# Incident flux at a change of mass

An electron wave with 0.2 eV of kinetic energy travels from left to right into a region where its effective mass is nine times larger. The kinetic energy stays the same, so the local velocity $v$ falls from $v_0$ to $v_0/3$. This is a one-dimensional model in which $\psi$ and $\psi'/m$ are continuous, with $m$ the local mass.

The mass rises either abruptly at $x=0$ or smoothly, following $1/(1+e^{-x/\ell})$ with grading length $\ell$. Each wave is scaled to carry the same transmitted flux, which is taken as one unit. Panel (a) shows the wave for the slowest grading. Panel (b) shows density times local velocity for all three cases.

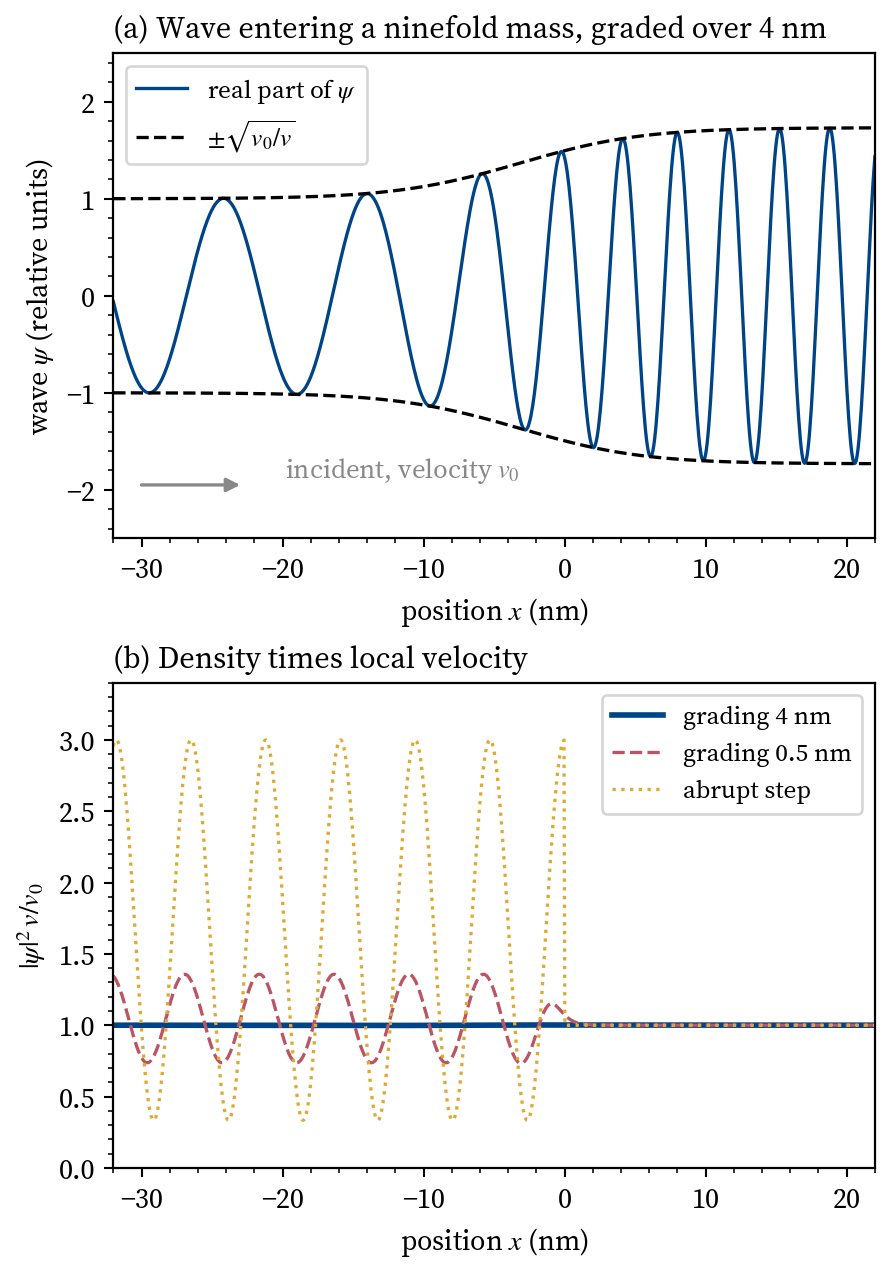

**Question.** Use the dotted curve in panel (b), to the left of the step. How much flux must be sent in from the left for each unit transmitted through the abrupt step?

- **A.** $1$
- **B.** $4/3$
- **C.** $5/3$
- **D.** $3$

## Answer: B

The ripple on the left is the interference of an incident wave of amplitude $a$ with a reflected wave of amplitude $b$. Since $v=v_0$ there, the crests of the dotted curve have height $(a+b)^2$ and the troughs $(a-b)^2$. Reading both from the axis and taking square roots gives

$$a+b\approx\sqrt3,\qquad a-b\approx\frac{1}{\sqrt3}.$$

Half the sum is $a\approx2/\sqrt3$, so the incident flux is $a^2\approx4/3$. Half the difference is $b\approx1/\sqrt3$, so the reflected flux is $b^2\approx1/3$. The remainder is the one unit that gets through, and a quarter of the incident flux returns.

The net flux can also be found directly from the ripple:

$$a^2-b^2=(a+b)(a-b).$$

It is the geometric mean of crest and trough heights. The dashed curve obeys the same rule far to the left, although its ripple is much smaller.

## Why the other options fail

**A** is the net flux, incident minus reflected. It equals the incident flux only if nothing comes back. That fits the solid line, which has no visible ripple, but not the dotted one.

**C** is the level midway between crest and trough. Averaging over a fringe removes the interference and leaves $a^2+b^2$, which adds the reflected flux where it should be subtracted.

**D** is the crest height. It contains the interference term $2ab$, which moves density from place to place along the standing pattern but adds nothing to the net flux.

## The step in the theory that this pictures

Write a wave as $\psi=Ae^{i\theta}$, with real amplitude $A$ and local wavevector $k=\theta'$. If $A$ and $m$ change little over a distance $1/k$, the wave equation gives

$$\left(\frac{kA^2}{m}\right)'=0,\qquad\text{so}\qquad A\propto v^{-1/2}.$$

The solid line in (b) is this equation drawn out: density times velocity stays constant while the velocity falls. In (a), the black envelope is computed from the velocity alone, and the crests of the numerically solved wave follow it throughout the transition.

Flux is conserved in all three cases, including the abrupt one. What the slow grading adds is the near absence of a reflected wave. Only then does the local velocity by itself fix the amplitude, and the slower region holds more density without turning electrons away.

To see how quickly this limit is approached, repeat the crest-and-trough reading on the dashed curve, well to the left of the transition. The reflected share $b^2/a^2$ comes out at about 2%, against 25% for the abrupt step. With $\ell=0.5$ nm, the mass goes from 10% to 90% of its rise within $4.4\,\ell\approx2.2$ nm. That is about a fifth of the incident wavelength seen in (a), and about three fifths of the shorter wavelength on the right.